Dear Marta,

In a tetrahedral semiconductor such as CdTe, each two-electron bond gains energy by mixing with the antibonds next to it. This gain is the metallization energy. To second order in the couplings V₁a and V₁c defined below, it is, per bond,

  Emet = 3 αc³ (V₁a² + V₁c²) / (4 V₂).

Below are two derivations, one bond by bond in real space and one from the Bloch bands, followed by numbers for a model and the assumptions of each route.

CONVENTIONS

Let "a" label the anion Te and "c" the cation Cd, on the zinc-blende net. Each atom carries one s orbital of energy εs and three p orbitals of energy εp. They are combined into four orthonormal sp³ hybrids, one along each bond. Two hybrids of one atom are, for example,

  h₁ = ½ (s + px + py + pz),  h₂ = ½ (s + px − py − pz).

Their matrix element is ¼ (εs + εp − εp − εp) = −(εp − εs)/4. I call it −V₁, so that

  V₁ = (εp − εs)/4,

with the value V₁a on Te and V₁c on Cd. The energy of a single hybrid is (εs + 3εp)/4. I put the zero of energy midway between the two hybrid energies, so that the Te hybrid lies at −V₃ and the Cd hybrid at +V₃, with V₃ ≥ 0.

The two hybrids that point at each other along a bond are coupled by −V₂, with V₂ > 0. All other matrix elements are set to zero. There are four bonds and eight electrons per primitive cell, hence two electrons per bond. "Energy" means the sum of the occupied one-electron energies. The abbreviations are

  W = √(V₂² + V₃²),
  αp = V₃/W (polarity),
  αc = V₂/W = √(1 − αp²) (covalency).

FIRST DERIVATION: BOND BY BOND

Step 1. Switch off V₁a and V₁c. The crystal then falls apart into independent two-level problems, one per bond, with the matrix

  ( −V₃  −V₂ )
  ( −V₂  +V₃ )

in the order Te hybrid, Cd hybrid. Its eigenvalues are −W for the bond and +W for the antibond. With

  β = √((1 + αp)/2),  γ = √((1 − αp)/2),

the bond orbital is β on Te and γ on Cd, and the antibond orbital is γ on Te and −β on Cd. The product of the two amplitudes is

  βγ = ½ √(1 − αp²) = αc/2.

Step 2. Fill every bond with two electrons of opposite spin. This ground state is non-degenerate, because moving an electron to any empty orbital costs 2W. Ordinary second-order perturbation theory therefore applies to it, although the bond orbitals among themselves are degenerate.

Step 3. Let H′ contain all the couplings −V₁a and −V₁c. H′ connects different hybrids of the same atom, and these belong to different bonds. Its expectation value in any bond orbital is therefore zero, and the first-order energy vanishes. For the same reason H′ does not connect a bond with its own antibond.

Step 4. H′ also connects a bond with neighbouring bonds. Those orbitals are full, so the Pauli principle forbids the transition, and these elements do not enter the second-order energy of the filled state. What remains are transitions from a bond to a neighbouring antibond.

Step 5. A bond shares its Te atom with three other bonds. The element between the bond and the antibond of such a neighbour is

  β · (−V₁a) · γ = −αc V₁a/2.

The bond shares its Cd atom with three further bonds, and there the element is

  γ · (−V₁c) · (−β) = +αc V₁c/2.

Two different bonds of the zinc-blende net share at most one atom, so the two kinds of element never add up in one transition. Their opposite signs drop out on squaring.

Step 6. Each transition costs 2W = 2V₂/αc. With two electrons per bond, the energy gained per bond is

  Emet = 2 · [3 (αc V₁a/2)² + 3 (αc V₁c/2)²] / (2V₂/αc)
    = 3 αc³ (V₁a² + V₁c²) / (4V₂).

Two powers of αc come from the squared coupling, and the third comes from the energy denominator.

SECOND DERIVATION: FROM THE BLOCH BANDS

This route uses neither bond orbitals nor a sum over transitions. It takes the secular determinant of the full band problem and extracts the sum of the occupied levels from it.

Step 1. The Bloch matrix. Label each bond by the cell R of its Te atom and by a direction j = 1 to 4. Its Cd atom belongs to cell R + Rj, where R₁ = 0 and R₂, R₃, R₄ are the primitive translations. Form Bloch sums of the Te hybrids and of the Cd hybrids with the phase exp(ik·R) of this bond label. Let u be the column (1, 1, 1, 1) and w the column with entries exp(ik·Rj). The 8 × 8 matrix H(k) then has the 4 × 4 blocks

  Te–Te: (V₁a − V₃) 1 − V₁a u u†
  Cd–Cd: (V₁c + V₃) 1 − V₁c w w†
  Te–Cd: −V₂ 1.

The phases in w appear because two hybrids of the same Cd atom belong to bonds whose Te atoms lie in different cells. The two columns have the overlap u†w = 4g, with

  g(k) = ¼ Σj exp(ik·Rj).

Step 2. The determinant. Write

  A = E + V₃ − V₁a,  C = E − V₃ − V₁c,  D = AC − V₂².

E − H(k) is the 2 × 2 matrix with rows (A, V₂) and (V₂, C), repeated for the four directions, plus the two rank-one terms V₁a u u† and V₁c w w†. The repeated part has determinant D⁴. By the matrix determinant lemma the rank-one terms multiply it by the 2 × 2 determinant

  (1 + 4V₁a C/D)(1 + 4V₁c A/D) − 16 V₁a V₁c |g|² V₂²/D².

Hence

  P(E, k) = det(E − H(k))
    = D² [ (D + 4V₁a C)(D + 4V₁c A) − 16 V₁a V₁c |g|² V₂² ].

No expansion has been made so far.

Step 3. The sum of occupied levels. At V₁a = V₁c = 0 the determinant is P₀ = D₀⁴ with D₀ = E² − W², so four levels sit at −W and four at +W. Draw a closed contour around −W that leaves +W outside. For small enough V₁a and V₁c no level crosses it, and it encloses the four occupied levels at each k. By Cauchy's theorem their sum is (1/2πi) ∮ E (P′/P) dE, where the prime means d/dE. Subtract the same expression for P₀. Since P and P₀ have equally many zeros inside, ln(P/P₀) returns to its starting value around the contour. Integration by parts then gives the shift of the sum for one spin:

  δΣ(k) = −(1/2πi) ∮ ln(P/P₀) dE.

Step 4. Expansion. Put p = E − V₃ and q = E + V₃, so that pq = D₀ + V₂². Then

  D = D₀ − V₁a p − V₁c q + V₁a V₁c,
  D + 4V₁a C = D₀ + 3V₁a p − V₁c q − 3V₁a V₁c,
  D + 4V₁c A = D₀ − V₁a p + 3V₁c q − 3V₁a V₁c.

In ln(P/P₀) the first line counts twice and the others once. The terms linear in V₁a and V₁c cancel. The second-order terms are

  −4V₁a V₁c/D₀ − (6V₁a² p² + 6V₁c² q² − 4V₁a V₁c pq)/D₀² − 16V₁a V₁c |g|² V₂²/D₀².

Inserting pq = D₀ + V₂² removes the first term and leaves

  ln(P/P₀) = −6 (V₁a² p² + V₁c² q²)/D₀² + 4V₁a V₁c V₂² (1 − 4|g|²)/D₀².

Step 5. Residues at E = −W. Each term has a double pole there, so its residue is the derivative of the remaining factor:

  residue of p²/D₀² = −(W + V₃)/(2W²) + (W + V₃)²/(4W³)
    = −(W² − V₃²)/(4W³) = −V₂²/(4W³).

Changing the sign of V₃ shows that q²/D₀² has the same residue. The residue of 1/D₀² is 1/(4W³). Therefore

  δΣ(k) = −(V₂²/W³) [ (3/2)(V₁a² + V₁c²) + V₁a V₁c (1 − 4|g|²) ].

Step 6. Zone average. |g|² is (1/16) Σjl exp(ik·(Rj − Rl)). For j ≠ l the difference Rj − Rl is a non-zero lattice vector, and the exponential averages to zero over the Brillouin zone. The four terms with j = l remain, so the average of |g|² is 4/16 = 1/4. The mixed term in V₁a V₁c drops out. Multiplying by 2 for spin, dividing by the 4 bonds of a cell, and using V₂²/W³ = αc³/V₂, I obtain an energy lowering per bond of

  Emet = ½ · (3/2)(V₁a² + V₁c²) αc³/V₂ = 3 αc³ (V₁a² + V₁c²)/(4V₂),

as before.

The band route also shows where in the zone the gain arises. At k = 0, where g = 1, the bracket in δΣ reduces to (3/2)(V₁a − V₁c)². For V₁a = V₁c the sum of the occupied levels at k = 0 is thus not lowered in second order. Where g = 0, the lowering exceeds the zone average if V₁a and V₁c are both positive.

THE ELEMENTAL LIMIT

For an element, V₃ = 0, αc = 1 and V₁a = V₁c = V₁. With the metallicity defined as αm = 2V₁/V₂, the result becomes

  Emet = 3V₁²/(2V₂) = (3/8) αm² V₂.

Here the determinant can be solved without a contour. With e = E − V₁, both A and C equal e, and the bracket in P vanishes when e² − V₂² + 4V₁e = ±4|g|V₁V₂. For small V₁/V₂ the occupied levels are

  E = V₁ − V₂ (twice),
  E = −V₁ − √(V₂² + 4V₁² ± 4|g|V₁V₂).

The terms linear in V₁ outside the roots add to zero. To second order the two roots add to 2V₂ + 4V₁²(1 − |g|²)/V₂. With the average |g|² = 1/4 the sum of the levels falls by 3V₁²/V₂ per spin and cell, which is 3V₁²/(2V₂) per bond.

NUMBERS FOR A MODEL COMPOUND

Take a model compound on the same net with the assumed parameters V₂ = 3 eV, V₃ = 2 eV, V₁a = 2 eV and V₁c = 1 eV. The energies below belong to this model and are not values for CdTe.

  Polarity αp: 0.555
  Covalency αc: 0.832
  Bond–antibond separation 2W: 7.21 eV
  Coupling through the anion, αc V₁a/2: 0.832 eV
  Coupling through the cation, αc V₁c/2: 0.416 eV
  Emet per bond: 0.720 eV

The three neighbours at the anion supply 80 percent of Emet, because the gain at each end goes as the square of its V₁.

The orders beyond the second can be assessed within the same model. Take a periodic crystal of 2 × 2 × 2 primitive cells. Its eight k points have all phases exp(ik·Rj) equal to ±1, and they give |g| = 1 once, |g| = ½ four times and g = 0 three times. The average of |g|² is again 1/4, so the second-order result is unchanged. Diagonalising H(k) at these points and filling the four lowest levels at each gives a gain of 0.655 eV per bond. The second-order value is larger by 9.9 percent, and this difference comes from the higher orders.

The formula also tells you how the gain responds when the bond coupling changes. At fixed V₁a, V₁c and V₃, Emet is proportional to V₂²/(V₂² + V₃²)^(3/2). Its derivative with respect to V₂ vanishes at V₂ = √2 V₃, that is, at αc² = 2/3. Below this value a stronger bond coupling raises the metallization energy, and above it a stronger coupling reduces it. For the assumed parameters √2 V₃ is 2.83 eV. The model's V₂ lies above that, so a further increase of V₂ reduces Emet.

The second-order gain passes through a broad maximum at V₂ = √2 V₃, where the gain from diagonalising H(k) at the eight k points is already falling. Both are plotted against V₂, with V₃ = 2 eV, V₁a = 2 eV and V₁c = 1 eV held fixed. Towards large V₂ the two curves draw together.

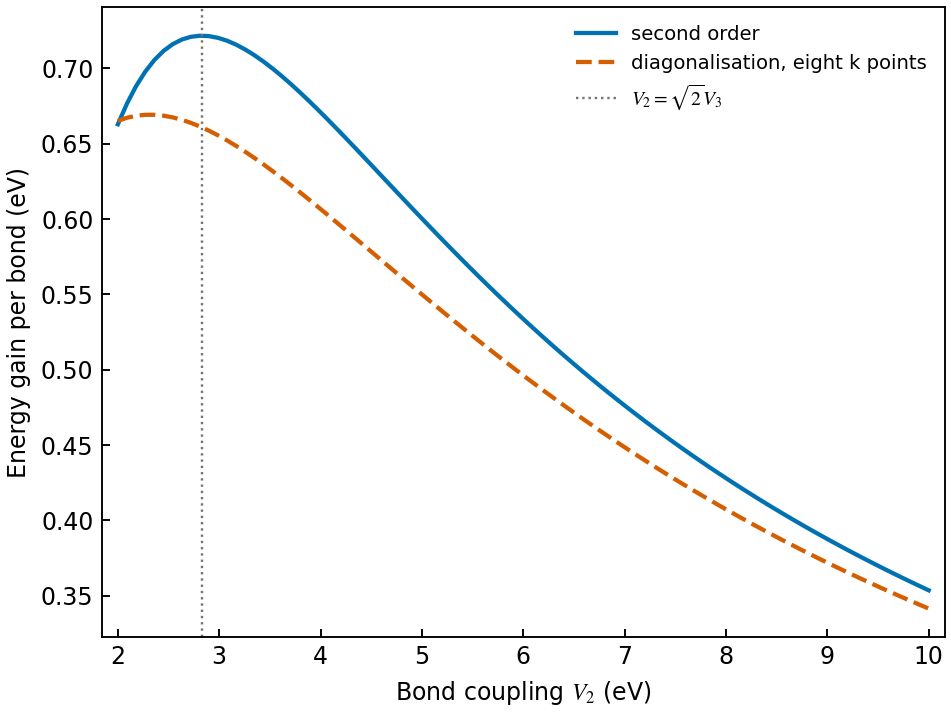

WHAT EACH ROUTE ASSUMES

Both routes assume:
– orthonormal hybrids, with no matrix elements other than V₁a and V₁c within atoms and V₂ within bonds;
– independent electrons, two per bond;
– V₁a and V₁c small enough for an expansion to second order about separate bonds.

The real-space route assumes in addition:
– every atom has four bonds, each joining an "a" atom to a "c" atom;
– no two bonds join the same pair of atoms;
– all bonds have the same V₂ and V₃, and all atoms of one kind the same V₁.
It does not use translational symmetry. Its result therefore holds equally for a disordered net that meets these conditions.

The band route assumes in addition:
– a periodic crystal with one Te and one Cd atom per primitive cell;
– four distinct vectors Rj, which is what makes the average of |g|² equal to 1/4;
– a contour that separates occupied from empty levels at every k while V₁a and V₁c are switched on.
It uses the lattice fully, and in return it gives the shift at each k as well as the average.

The condition that no two bonds join the same pair of atoms and the condition that the Rj are distinct play the same part. Each removes the product V₁a V₁c from the energy per bond, and leaves the sum of the two squares.

Yours,
Jonas